Square-root doping and defect compensation in arsenic-doped amorphous silicon

Student: Why should adding arsenic make each arsenic atom a less effective donor?

Lecturer: Take the reaction As₃⁰ + Si₄⁰ ⇌ As₄⁺ + D⁻. The subscripts count bonds, and D⁻ is a negatively charged dangling bond. Let N be the total arsenic density, x = [As₄⁺] and d = [D⁻]. All arsenic is either As₃⁰ or As₄⁺. For an ideal, dilute system in equilibrium, with the density of fourfold silicon constant and absorbed into K, mass action reads

x d = K (N − x).

K is therefore a density. If As₄⁺ and D⁻ are the only charges, neutrality gives d = x, so x² = K(N − x). For x ≪ N this becomes x ≈ √(KN). The conversion efficiency η = x/N is then √(K/N), which falls as N^(−1/2).

Student: But if d = x, every donor electron sits on a defect. Where are the electrons for a transistor?

Lecturer: With d = x there are none. Let n be the density of donor electrons held in band or tail states instead of on D⁻. Neutrality becomes x = d + n. I prescribe n, with 0 ≤ n ≤ N; the reaction alone does not determine it. So η counts fourfold arsenic, while n/N counts these electrons per arsenic atom.

Student: Then you have three input densities, and dimensional analysis leaves two ratios. That is hardly a simple law.

Lecturer: The equation removes one more. Substitute d = x − n:

x² + (K − n)x − KN = 0.

Measure x in units of √(KN):

u = x/√(KN), q = (n − K)/√(KN).

Then u² − qu − 1 = 0, and the positive root is

u(q) = [q + √(q² + 4)]/2.

All combinations of N, K and n fall on this one curve.

Student: Show me its limits, with corrections.

Lecturer: For |q| ≪ 1, expand the root: u = 1 + q/2 + q²/8 + …. For q ≫ 1, √(q² + 4) = q + 2/q + …, so u = q + 1/q + …. For the negative side, multiply the two roots: u(q)u(−q) = 1. Hence u(−p) = 1/p − 1/p³ + … for p ≫ 1.

In densities, the three regimes are:

1. Square-root regime, |n − K| ≪ √(KN):
x ≈ √(KN) + (n − K)/2.

2. Strong conversion, K ≫ N:
x ≈ N − N(N − n)/K.

3. Electron-dominated regime, n − K ≫ √(KN):
x ≈ n + K(N − n)/n, and d ≈ K(N − n)/n.

In the third regime n ≫ K follows from N ≥ n, which permits the expansion in K.

Student: Your first correction vanishes at n = K. Is that an accident of the expansion?

Lecturer: No. At n = K the linear term in the quadratic vanishes, so x = √(KN) without approximation. This requires K ≤ N, because n cannot exceed N.

Student: Where does one regime hand over to the next?

Lecturer: Define the crossovers by |q| = 1. There u(1) = (√5 + 1)/2 and u(−1) = (√5 − 1)/2. At fixed K and n, this puts the crossover in arsenic density at

N× = (n − K)²/K,

provided N× ≥ n. For n = 0 it is N× = K. At fixed K and N, the crossover to the electron-dominated regime is n× = K + √(KN), provided n× ≤ N.

Student: Give me numbers, or I cannot tell which side I am on.

Lecturer: Use a model of arsenic-doped amorphous silicon in equilibrium at T = 500 K. Write K = K₀ exp[−E/(k_B T)], with assumed constants K₀ = 5 × 10²² cm⁻³ and E = 0.6 eV. Then K = 4.48 × 10¹⁶ cm⁻³. For n = 0, the full root gives:

N = 10¹⁵ cm⁻³: N/K = 0.0223, η = 0.979
N = 10¹⁷ cm⁻³: N/K = 2.23, η = 0.482
N = 10¹⁹ cm⁻³: N/K = 223, η = 0.0647

The corrected strong-conversion formula, 1 − N/K, gives 0.978 for the first line. The corrected square-root formula, √(K/N) − K/(2N), gives 0.0647 for the last. Without its correction, the square-root law there gives 0.0669, which is 3.40 percent above the full root.

Student: If I plot ln η against ln N, will I see a slope of −1/2?

Lecturer: Differentiate the logarithm of x² = K(N − x), still with n = 0:

(2 − η) d ln x = (1 − η) d ln K + d ln N.

The exponents of K and N add to one, as they must when a density depends on two densities alone. At fixed K, subtracting d ln N from d ln x gives

d ln η/d ln N = −(1 − η)/(2 − η) = −1/2 + η/4 + ….

For the three lines above, the slopes are −0.0209, −0.341 and −0.483. The slope approaches −1/2 as η → 0 and zero as η → 1.

Student: And temperature? An activation energy E ought to show up as E.

Lecturer: At fixed N and n = 0, the same differential gives

−d ln x/d[1/(k_B T)] = E(1 − η)/(2 − η).

For η → 0 this is E/2. At N = 10¹⁹ cm⁻³ and 500 K it is 0.290 eV.

Student: Now put the electrons back. Surely they spoil the law.

Lecturer: Test it with an assumed n = 10¹⁷ cm⁻³ at N = 10¹⁹ cm⁻³. Then q = 0.0825, x = 6.97 × 10¹⁷ cm⁻³ and d = 5.97 × 10¹⁷ cm⁻³. The uncorrected law gives x = 6.69 × 10¹⁷ cm⁻³. The crossover in n lies at 7.14 × 10¹⁷ cm⁻³, above the assumed n.

Student: Could I reach a crossover by diluting the arsenic at that same n?

Lecturer: Not in this model at 500 K. The formula gives N× = 6.80 × 10¹⁶ cm⁻³, which is below n and therefore excluded by n ≤ N.

Student: Then I will cool it instead.

Lecturer: Hold n and N fixed and keep the reaction in equilibrium. Since q = n/√(KN) − √(K/N), it falls as K rises. Setting q = 1 and q = −1 gives quadratics in √K, whose positive roots yield

K₋ = [√(N + 4n) − √N]²/4,
K₊ = [√(N + 4n) + √N]²/4.

The corresponding temperatures are T± = E/[k_B ln(K₀/K±)], for K± < K₀. With K₀ and E constant across the range, the model gives T₋ = 392 K and T₊ = 819 K. Between them |q| < 1. Cooling far below T₋ takes x towards n and d towards zero. Heating above T₊ leads towards strong conversion, which is reached if K can become much larger than N.

How closely does the square-root law follow the full root as the temperature changes? The plot compares the two at fixed N = 10¹⁹ cm⁻³ and n = 10¹⁷ cm⁻³, with the same K₀ and E. They run close together well inside the window between T₋ and T₊; on the cold side the full root levels off towards n while √(KN) keeps falling, and on the hot side it bends towards N while √(KN) keeps rising.

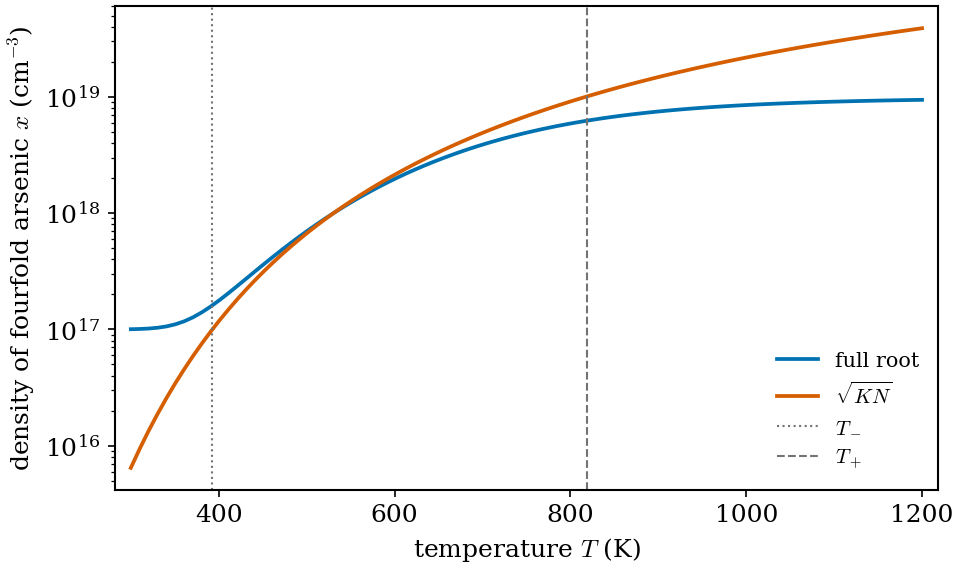

Student: So with electrons present, the square-root law occupies a temperature window.

Lecturer: Yes, for 0 < n < N and K₊ < K₀. As n → 0, K₋ → 0 and T₋ → 0, so the lower edge disappears. The upper edge then satisfies K = N.